# The missing $k=0$ term: finite-size correction to the energy of the electron gas

A periodic cell of $N$ electrons has no density fluctuation at wave vector $\mathbf k=0$. Under the premises below, and to leading order for a large three-dimensional cell at fixed density, the collective part of its energy therefore lacks the zero-point energy $\omega_p/2$ of one plasma oscillation. This is $\omega_p/(2N)$ per electron, half potential and half kinetic.

## Conventions and premises

Hartree atomic units are used, with lengths in bohr and energies in hartree (Ha). The gas is spin-unpolarised and has a uniform neutralising background. The cell is a cube of side $L$ and volume $\Omega=L^d$ with periodic boundary conditions, and $d=3$ unless stated otherwise. The density, plasma frequency and Fermi wave number are

$$n=\frac N\Omega=\frac{3}{4\pi r_s^3},\qquad \omega_p=\sqrt{4\pi n}=\sqrt{\frac{3}{r_s^3}},\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s}.$$

The wave vectors of the cell are $\mathbf k=k_1\mathbf m$, where $k_1=2\pi/L$ and $\mathbf m$ is an integer vector of length $m$. A prime on a sum omits $\mathbf m=0$. The density components are $\rho_{\mathbf k}=\sum_j e^{i\mathbf k\cdot\mathbf r_j}$, the structure factor is $S(k)=\langle|\rho_{\mathbf k}|^2\rangle/N$, and the Coulomb interaction is $v_k=4\pi/k^2$.

1. **Interaction.** The electrons interact through the Ewald potential, with components $v_k$ at $\mathbf k\ne0$. Each electron also has the Madelung energy $v_M/2$ of interaction with its own images.
2. **State.** The wavefunction is $\Psi=\Phi e^{-U}$, with $U=\frac1{2\Omega}\sum' u_k(|\rho_{\mathbf k}|^2-N)$. Here $\Phi$ is a product of plane-wave determinants for the two spins, with kinetic energy $t_0(N)$ per electron. The real function $u_k$ minimises the energy.
3. **Random-phase approximation.** In the distribution $|\Phi|^2$, the $\rho_{\mathbf k}$ of different pairs $\pm\mathbf k$ are treated as independent complex Gaussian variables of zero mean and variance $NS_0(k)$. For cell and infinite gas alike, $S_0$ is the structure factor of the infinite ideal gas: $S_0=3k/(4k_F)-k^3/(16k_F^3)$ up to $k=2k_F$, and $S_0=1$ beyond.

The **linear model** adds a fourth premise: $S_0$ is replaced at all $k$ by its term linear in $k$.

Corrections are defined as the infinite gas minus the cell, per electron:

$$e_\infty-e_N=\delta_0+\Delta e,\qquad \delta_0=t_0(\infty)-t_0(N),\qquad \Delta e=\Delta V+\Delta T.$$

The shell term $\delta_0$ belongs to the determinant. The collective term $\Delta e$ consists of the potential part $\Delta V$ and the kinetic part $\Delta T$ that comes from $U$.

## Results

**Leading term.** Under premises 1–3, $S\to k^2/(2\omega_p)$ and $u_k\to4\pi/(\omega_pk^2)$ as $k\to0$. At fixed $r_s$ and large $N$, with remainders of order $N^{-4/3}$,

$$\Delta V\simeq\Delta T\simeq\frac{\omega_p}{4N},\qquad \Delta e\simeq\frac{\omega_p}{2N}.\tag{1}$$

**Next order.** Put $c=2k_F/3$ and define

$$b=\frac{\omega_p}{ck_1}=\frac{\sqrt3}{2\pi}(2N)^{1/3}r_s^{1/2}.\tag{2}$$

Under the same premises,

$$\Delta e=\frac{\omega_p}{2N}\left[1-\frac Bb+\frac{9\eta}{8\pi^3b}\sum{}'\,\frac{\cos(2k_FLm)}{m^4}\right]+O(N^{-5/3}).\tag{3}$$

Here $B=\sum' m^{-4}/(2\pi^3)=$ 0.2666, $\eta=1-(1+r_s/r_c)^{-1/2}$, and $r_c=\frac43(9\pi/4)^{4/3}=$ 18.1.

**Scaling function.** In the linear model, at any $r_s$ and $N$,

$$\Delta e=\frac{\omega_p}{2N}F(b),\qquad F(b)=\begin{cases}1-B/b+O(b^{1/2}e^{-2\pi b}),&b\to\infty,\\[2pt] \frac12A_3b+\frac\pi2b^3\ln b+O(b^3),&b\to0,\end{cases}\tag{4}$$

with $A_3=$ 2.8373. Large $b$ is the plasmon regime and small $b$ the exchange regime. The crossover, defined by $F=1/2$, lies at $b_*=$ 0.459.

**Two dimensions.** In the linear model for a square cell, the scaling variable is $b_2=2\sqrt2\,\pi^{-5/4}r_s^{1/2}N^{1/4}$, and $\Delta e$ falls as $N^{-5/4}$ at large $N$.

The four regimes of the linear model are:

| Regime | Leading $\Delta e$ | First correction |
|---|---|---|
| $d=3$, $b\gg1$ | $\dfrac{\sqrt3}{2N\,r_s^{3/2}}$ | $-\dfrac{2\pi B}{(2N)^{4/3}r_s^2}$ |
| $d=3$, $b\ll1$ | $\dfrac{3A_3}{4\pi(2N)^{2/3}r_s}$ | $\dfrac{9\ln b}{16\pi^2}$ |
| $d=2$, $b_2\gg1$ | $\dfrac{\pi^{1/4}C_2(1/2)}{N^{5/4}r_s^{3/2}}$ | $-\dfrac{\pi^{3/2}C_2(1)}{2\sqrt2\,N^{3/2}r_s^2}$ |
| $d=2$, $b_2\ll1$ | $\dfrac{\sqrt2}{\pi Nr_s}$ | $-\dfrac{2\sqrt2\,A_2}{\pi^{7/2}N^{1/2}}$ |

The square-lattice constants are $C_2(1/2)=$ 0.5060, $C_2(1)=$ 0.2288 and $A_2=$ 3.900.

## Dimensional analysis

The problem contains five dimensional quantities: $\hbar$, the electron mass, the coupling $e^2/(4\pi\varepsilon_0)$, $n$ and $L$. They involve three independent dimensions, so by Buckingham's theorem two dimensionless groups remain, which may be taken as $r_s$ and $N$. Each energy is the hartree times a function of these two.

At fixed $N$ the wave numbers of the cell scale as $1/r_s$. Free kinetic energies, including $\delta_0$, then scale as $r_s^{-2}$, and Coulomb energies of the determinant as $r_s^{-1}$. The plasma frequency scales as their geometric mean, $r_s^{-3/2}$.

In the linear model, equation (8) below shows that $N\Delta e$ depends on two frequencies, $\omega_p$ and $ck_1$. It must therefore be $\omega_p$ times a function of their ratio, which is the form (4). Equivalently, $2\pi b$ is the cell side in units of the length $c/\omega_p$. Because $b^6\propto N^2r_s^3$, large $N$ and large $r_s$ are the same limit of $F$. The limits $N\to\infty$ and $r_s\to0$ do not commute: $F$ tends to 1 if the first is taken first, and to 0 in the opposite order.

## Proof of the leading term

### The correction as an integral minus a sum

A sum $\Omega^{-1}\sum'$ in the cell becomes $\int d^dk/(2\pi)^d=\Omega^{-1}\int d^dm$ in the infinite gas. Their difference is expressed by the functional

$$\mathcal D[g]=\lim_{\epsilon\to0^+}\left(\int d^dm-\sum{}'\right)g\,e^{-\pi\epsilon m^2}.$$

The common Gaussian factor defines the difference even when the integral and the sum diverge separately.

By premise 1, the potential energy per electron in the cell is

$$V_N=\frac1{2\Omega}\sum{}'\,v_k\,[S(k)-1]+\frac{v_M}2.$$

The Madelung potential is the Ewald potential minus $1/r$ at $r\to0$, that is, the sum of $v_k$ minus its integral: $v_M=-\mathcal D[v_k]/\Omega$. In $V_\infty-V_N$ it cancels the contribution of the $-1$. When cell and infinite gas share the same $S(k)$, this leaves $\Delta V=\mathcal D[v_kS]/(2\Omega)$.

Since $\Phi$ is an eigenfunction of the kinetic operator and $U$ is real, an integration by parts gives the total kinetic energy as $Nt_0+\frac12\langle\sum_j|\nabla_jU|^2\rangle$. From the form of $U$,

$$\sum_j|\nabla_jU|^2=\frac1{\Omega^2}\sum_{\mathbf k}{}'\sum_{\mathbf k'}{}'\,\mathbf k\cdot\mathbf k'\,u_ku_{k'}\,\rho_{\mathbf k-\mathbf k'}\rho_{-\mathbf k}\rho_{\mathbf k'}.$$

The weight $e^{-2U}$ is Gaussian in the $\rho_{\mathbf k}$, so by premise 3 they remain Gaussian with zero mean in $|\Psi|^2$. Terms with $\mathbf k\ne\mathbf k'$ are products of three such variables and average to zero. The diagonal terms contain $\rho_0=N$, and the kinetic energy per electron is

$$T_N=t_0(N)+\frac{n}{2\Omega}\sum{}'\,k^2u_k^2S(k).\tag{5}$$

### Minimisation

For one pair $\pm\mathbf k$, the weight $\exp[-|\rho_{\mathbf k}|^2/(NS_0)]$ is multiplied by $\exp(-2u_k|\rho_{\mathbf k}|^2/\Omega)$. Hence $1/S=1/S_0+2nu_k$. After $u_k$ is eliminated from (5), each wave vector contributes $w/\Omega$ to the energy per electron, apart from terms independent of $S$, with

$$w=\frac{v_kS}2+\frac{k^2}{8n}\,S\left(\frac1S-\frac1{S_0}\right)^2.\tag{6}$$

This function is convex for $S>0$. Its minimum lies at $S^{-2}=S_0^{-2}+4nv_k/k^2$, which does not contain $L$, so cell and infinite gas do share the same $S$ and $u_k$. In terms of the frequencies $\omega_0=k^2/(2S_0)$ and $\omega=k^2/(2S)$, and with $nk^2v_k=\omega_p^2$,

$$\omega=\sqrt{\omega_p^2+\omega_0^2},\qquad S=\frac{k^2}{2\omega},\qquad u_k=\frac{\omega-\omega_0}{nk^2}.\tag{7}$$

At small $k$, $\omega_0=ck+O(k^3)$, so $\omega\to\omega_p$. This gives the stated limits $S\to k^2/(2\omega_p)$ and $u_k\to\omega_p/(nk^2)=4\pi/(\omega_pk^2)$.

At the minimum, the two terms of (6) are $\omega_p^2/(4n\omega)$ and $(\omega-\omega_0)^2/(4n\omega)$. Their sum is $(\omega-\omega_0)/(2n)$. Since $n\Omega=N$,

$$\Delta V=\frac{1}{4N}\mathcal D\!\left[\frac{\omega_p^2}{\omega}\right],\qquad \Delta T=\frac1{4N}\mathcal D\!\left[\frac{(\omega-\omega_0)^2}{\omega}\right],\qquad \Delta e=\frac{\mathcal D[\omega-\omega_0]}{2N}.\tag{8}$$

Thus $N\Delta e$ is the integral minus the sum of the shifts $(\omega-\omega_0)/2$ in zero-point energy.

### The omitted term

For a function $g(k)$ that is continuous at the origin, Poisson's summation formula gives

$$\mathcal D[g]=g(0)-\Omega\sum{}'\,\tilde g(Lm),\qquad \tilde g(R)=\int\frac{d^dk}{(2\pi)^d}\,g(k)\,e^{i\mathbf k\cdot\mathbf R}.\tag{9}$$

In three dimensions, $\tilde g=(2\pi^2R)^{-1}\int_0^\infty kg\sin(kR)\,dk$. The three functions in (8) are smooth for $k>0$ except at $2k_F$, where $S_0$ and its slope are continuous but its second derivative jumps. Let $J$ be the jump of $g''$ there, above minus below. Repeated integration by parts, in which the Gaussian factor removes the terms at infinity, gives

$$\tilde g(R)=-\frac{g'(0)+k_FJ\cos(2k_FR)}{\pi^2R^4}+O(R^{-5}).\tag{10}$$

The second term of (9) is therefore of order $L^3L^{-4}\propto N^{-1/3}$. Each of the three functions in (8) has $g(0)=\omega_p$, which proves (1).

### The term of order $N^{-4/3}$

For $g=\omega-\omega_0$ the slope at the origin is $g'(0)=-c$. At $2k_F$, $S_0''$ jumps by $3/(4k_F^2)$, so $\omega_0''$ jumps by $-3/2$. At that point $\omega_0=2k_F^2$ and $\omega_p^2/\omega_0^2=r_s/r_c$, so $\partial g/\partial\omega_0=\omega_0/\omega-1=-\eta$ and $J=3\eta/2$. Equation (10) becomes

$$\tilde g(R)=\frac{c}{\pi^2R^4}\left[1-\frac{9\eta}4\cos(2k_FR)\right]+O(R^{-5}).$$

Inserting this in (9) and using $c/(\pi^2L)=\omega_p/(2\pi^3b)$ proves (3).

Since a cosine is at most 1 in magnitude, the oscillating term of (3) is at most $9\eta/4$ times the term $B/b$ in magnitude. For $r_s\ll r_c$, $\eta\simeq r_s/(2r_c)$, and for $r_s\gg r_c$, $\eta\simeq1-(r_c/r_s)^{1/2}$. The factor $9\eta/4$ reaches 1 at $r_s=56r_c/25=$ 40.5. Below this value the whole $N^{-4/3}$ term is negative, whatever the phases of the cosines.

## Proof of the scaling function

### Lattice constants

Let $\theta(t)=\sum_{j=-\infty}^{\infty}e^{-\pi tj^2}$, which obeys Jacobi's identity $\theta(t)=t^{-1/2}\theta(1/t)$. Applied to a Gaussian, the functional gives

$$W_d(t)\equiv\mathcal D[e^{-\pi tm^2}]=1+t^{-d/2}-\theta(t)^d=1-t^{-d/2}\sum{}'\,e^{-\pi m^2/t}.\tag{11}$$

The first form shows that $W_d$ approaches $t^{-d/2}$ at large $t$, with an exponentially small difference. The second shows that $W_d<1$ and that $W_d\to1$ as $t\to0$, so $\mathcal D[1]=1$.

Powers of $m$ are superpositions of Gaussians. For $0<p<2$,

$$\frac1m=\int_0^\infty\frac{e^{-\pi tm^2}}{t^{1/2}}\,dt,\qquad m^p=-\frac{\pi^{-p/2}}{\Gamma(-p/2)}\int_0^\infty\frac{1-e^{-\pi tm^2}}{t^{1+p/2}}\,dt.\tag{12}$$

Applying $\mathcal D$ under the integrals defines the constants

$$A_d=\mathcal D[1/m]=\int_0^\infty t^{-1/2}W_d\,dt,$$

$$C_d(p)=\mathcal D[m^p]=-\frac{\pi^{-p/2}}{\Gamma(-p/2)}\int_0^\infty\frac{1-W_d}{t^{1+p/2}}\,dt=-\frac{\Gamma\big(\frac{d+p}2\big)}{\pi^{p+d/2}\,\Gamma(-p/2)}\sum{}'\,m^{-d-p}.$$

In particular $C_3(1)=B$. By (8), a term proportional to $k^p$ in $\omega-\omega_0$ contributes to $\Delta e$ in proportion to $k_1^p/N$, that is, to $N^{-1-p/d}$ at fixed density.

In the linear model $\omega_0=ck$, so $\omega-\omega_0=ck_1(\sqrt{m^2+b^2}-m)$. Using (12) with $p=1$ for both terms gives

$$F(b)=\frac1{2\pi b}\int_0^\infty t^{-3/2}\left(1-e^{-\pi tb^2}\right)W_3(t)\,dt.\tag{13}$$

### Large $b$: large cells or low density

Insert the second form of (11) in (13). Its term 1 contributes 1, and the lattice sum can be integrated term by term:

$$F(b)=1-\frac Bb+\frac b\pi\sum{}'\,\frac{K_2(2\pi bm)}{m^2},\tag{14}$$

where $K_2$ is the modified Bessel function. At large $b$ the six vectors with $m=1$ dominate the sum, and the last term tends to $(3/\pi)\,b^{1/2}e^{-2\pi b}$. This proves the first line of (4). Because $K_2>0$ and $W_3<1$, the bounds

$$1-\frac Bb<F(b)<1\tag{15}$$

hold for all $b>0$. In the linear model, $\omega_p/(2N)$ thus exceeds $\Delta e$ by less than the fraction $B/b$ of itself.

The division into potential and kinetic parts follows from the identity $\omega_p^2/\omega=\omega_p\,\partial(\omega-\omega_0)/\partial\omega_p$. With (8) it gives

$$\Delta V=\frac{\omega_p}{4N}(F+bF'),\qquad \Delta T=\frac{\omega_p}{4N}(F-bF').$$

Up to exponentially small terms, therefore,

$$\Delta V=\frac{\omega_p}{4N},\qquad \Delta T=\frac{\omega_p}{4N}\left(1-\frac{2B}b\right).\tag{16}$$

The $N^{-4/3}$ correction of the linear model is kinetic.

### Small $b$: high density at fixed $N$

Replacing $1-e^{-\pi tb^2}$ in (13) by $\pi tb^2$ gives $A_3b/2$. The rest is

$$F-\frac{A_3b}2=-\frac1{2\pi b}\int_0^\infty t^{-3/2}\left(e^{-\pi tb^2}-1+\pi tb^2\right)W_3\,dt.$$

The ranges $t<1$ and $t>b^{-2}$ each contribute $O(b^3)$. Between them, the bracket may be replaced by $(\pi tb^2)^2/2$ and $W_3$ by $t^{-3/2}$, again with errors $O(b^3)$. What remains is

$$-\frac\pi4b^3\int_1^{b^{-2}}\frac{dt}t=\frac\pi2b^3\ln b,$$

which proves the second line of (4).

The leading term corresponds to $\omega-\omega_0\simeq\omega_p^2/(2\omega_0)=nv_kS_0$. It equals $\mathcal D[v_kS_0]/(2\Omega)$, the correction to the exchange energy of the determinant, and is potential energy. In this regime $ck_1\gg\omega_p$, so no wave vector of the cell lies in the range where $S\simeq k^2/(2\omega_p)$. Substituting (2) in (4) gives the first two rows of the table of regimes.

### Crossover

Solving $F=1/2$ with (13) gives $b_*$. By (2), the crossover is the line

$$r_s^*(N)=\frac{(2\pi b_*)^2}{3\,(2N)^{2/3}}.\tag{17}$$

Far below this line $\Delta e\propto r_s^{-1}N^{-2/3}$, and far above it $\Delta e\propto r_s^{-3/2}N^{-1}$. At any fixed density a large enough cell lies above it.

## Proof for two dimensions

In a square cell, $n=1/(\pi r_s^2)$, $k_F=\sqrt2/r_s$, $k_1=2\sqrt\pi/(r_s\sqrt N)$ and $v_k=2\pi/k$. A small displacement $k$ of the Fermi disc uncovers the area $2k_Fk$ out of $\pi k_F^2$. The linear model is therefore $S_0=2k/(\pi k_F)$, or $\omega_0=ck$ with $c=\pi k_F/4$.

Equations (5) to (9) hold with $\omega_p^2$ replaced by $\omega_p^2(k)=nk^2v_k=2k/r_s^2$. This vanishes at $k=0$, so the term $g(0)$ of (9) is zero and the correction comes from the lattice sum. With $b_2=\omega_p(k_1)/(ck_1)$,

$$\Delta e=\frac{ck_1}{2N}\,\mathcal D\!\left[\sqrt{m^2+b_2^2m}-m\right],\qquad ck_1=\frac{\pi^{3/2}}{\sqrt2\,r_s^2\sqrt N}.\tag{18}$$

**Large $b_2$.** The function $\omega-\omega_0$ is smooth for $k>0$ and has an expansion in powers of $k$ at infinity. By the asymptotic theorem for Fourier transforms, the large-$R$ expansion of its transform then follows term by term from its small-$k$ expansion. The bracket in (18) begins as $b_2m^{1/2}-m+m^{3/2}/(2b_2)$, so

$$\Delta e=\frac{ck_1}{2N}\left[C_2(1/2)\,b_2-C_2(1)+O(b_2^{-1})\right].$$

The first term is $C_2(1/2)\,\omega_p(k_1)/(2N)$. Since $\omega_p(k_1)=2\pi^{1/4}r_s^{-3/2}N^{-1/4}$, it scales as $N^{-5/4}$. It is half potential and half kinetic, because the first two functions in (8) both begin as $\omega_p(k)$.

**Small $b_2$.** For $m\gg b_2^2$, the bracket in (18) is $b_2^2/2-b_2^4/(8m)+b_2^6/(16m^2)-\dots$. The third term, integrated over the plane from $m\sim b_2^2$ to $m\sim1$, produces a logarithm, so

$$\Delta e=\frac{ck_1}{2N}\left[\frac{b_2^2}2-\frac{A_2b_2^4}8+O(b_2^6\ln b_2)\right].$$

These two expansions are the last two rows of the table of regimes. Their leading terms are equal at $b_2=2C_2(1/2)=$ 1.01, which defines the two-dimensional crossover.

## Numbers for 66 electrons at $r_s=$ 10

The cubic cell has $L=$ 65.1 bohr and $k_1=$ 0.0965 bohr$^{-1}$. The gas has $k_F=$ 0.192 bohr$^{-1}$ and $\omega_p=$ 0.0548 Ha. Hence $b=$ 4.44, which lies on the plasmon side of $b_*$, and (13) gives $F=$ 0.940. The exponential term of (14) is about 1.6 × 10⁻¹².

For the shell term, each spin fills the 33 vectors with $m^2\le4$, for which $\sum m^2=$ 78. Then $\delta_0=\frac3{10}k_F^2-k_1^2\sum m^2/N$.

| Quantity per electron | mHa | meV |
|---|---|---|
| Leading potential or kinetic term, $\omega_p/(4N)$ | 0.207 | 5.65 |
| Leading total, $\omega_p/(2N)$ | 0.415 | 11.3 |
| Smooth $N^{-4/3}$ term of (3) | −0.0249 | −0.678 |
| Bound on the oscillating term of (3) | 0.0111 | 0.301 |
| $\Delta T$ in the linear model, from (16) | 0.183 | 4.97 |
| $\Delta e$ in the linear model | 0.390 | 10.6 |
| Shell term $\delta_0$ | 0.0555 | 1.51 |
| $e_\infty-e_N$ in the linear model | 0.446 | 12.1 |

The total is positive, so the cell lies below the infinite gas in energy.

**Varying the density.** At the same $N$, the linear model passes through both regimes:

| $r_s$ | $b$ | $A_3b/2$ | $F(b)$ | $1-B/b$ |
|---|---|---|---|---|
| 0.01 | 0.140 | 0.199 | 0.190 | −0.899 |
| 0.1 | 0.444 | 0.630 | 0.489 | 0.399 |
| 1 | 1.40 | 1.99 | 0.810 | 0.810 |
| 10 | 4.44 | 6.30 | 0.940 | 0.940 |
| 100 | 14.0 | 19.9 | 0.981 | 0.981 |

The crossover (17) lies at $r_s^*=$ 0.107. By (15), $F$ exceeds $9/10$ once $b\ge10B$, that is, for $r_s\ge$ 3.61. The ratio of the shell term to $\omega_p/(2N)$ is 0.134 in the setting and scales as $r_s^{-1/2}$. It reaches 1 at $r_s=$ 0.179, and at higher densities the shell term is the larger.

How much of the leading term $\omega_p/(2N)$ survives as the density rises? The plot shows this fraction, $F$ of the linear model, against $r_s$ for 66 electrons, together with the smaller of the two leading terms, $A_3b/2$ and 1, and with the lower bound $1-B/b$ of (15), drawn as zero where it is negative. At low density $F$ follows that bound and approaches 1; as the density rises, it falls through $1/2$ at $r_s^*=$ 0.107 and joins the exchange term $A_3b/2$, which vanishes as $r_s^{1/2}$.

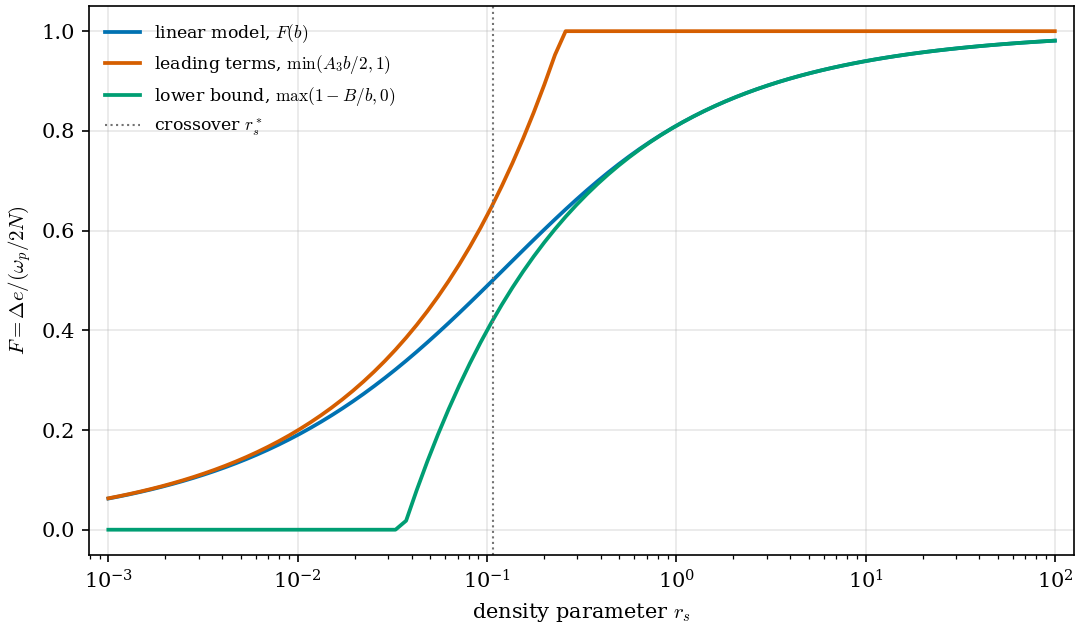

**Varying the cell.** At $r_s=$ 10, a cell of two electrons already has $b=$ 1.38. By (15), $F>4/5$ for every $N\ge2$, so at this density no cell reaches the exchange regime.

**Two dimensions.** A square cell with the same $N$ and $r_s$ has $b_2=$ 6.10. The leading term is 0.113 mHa and its first correction is −0.00840 mHa. The crossover lies at $r_s=$ 0.276.

**Rescaling to a semiconductor.** Take a model doped semiconductor with one isotropic band, donors smeared into a uniform background, an assumed mass ratio $\mu=$ 0.2 and an assumed relative permittivity $\varepsilon_r=$ 10. By the dimensional analysis, the results carry over with the bohr multiplied by $\varepsilon_r/\mu$ and the hartree by $\mu/\varepsilon_r^2$. These units are 2.65 nm and 54.4 meV. In this model, 66 electrons at $r_s=$ 10 have a density of 1.29 × 10¹⁶ cm$^{-3}$ in a cube of side 172 nm, and the missing $k=0$ term is 0.0226 meV per electron.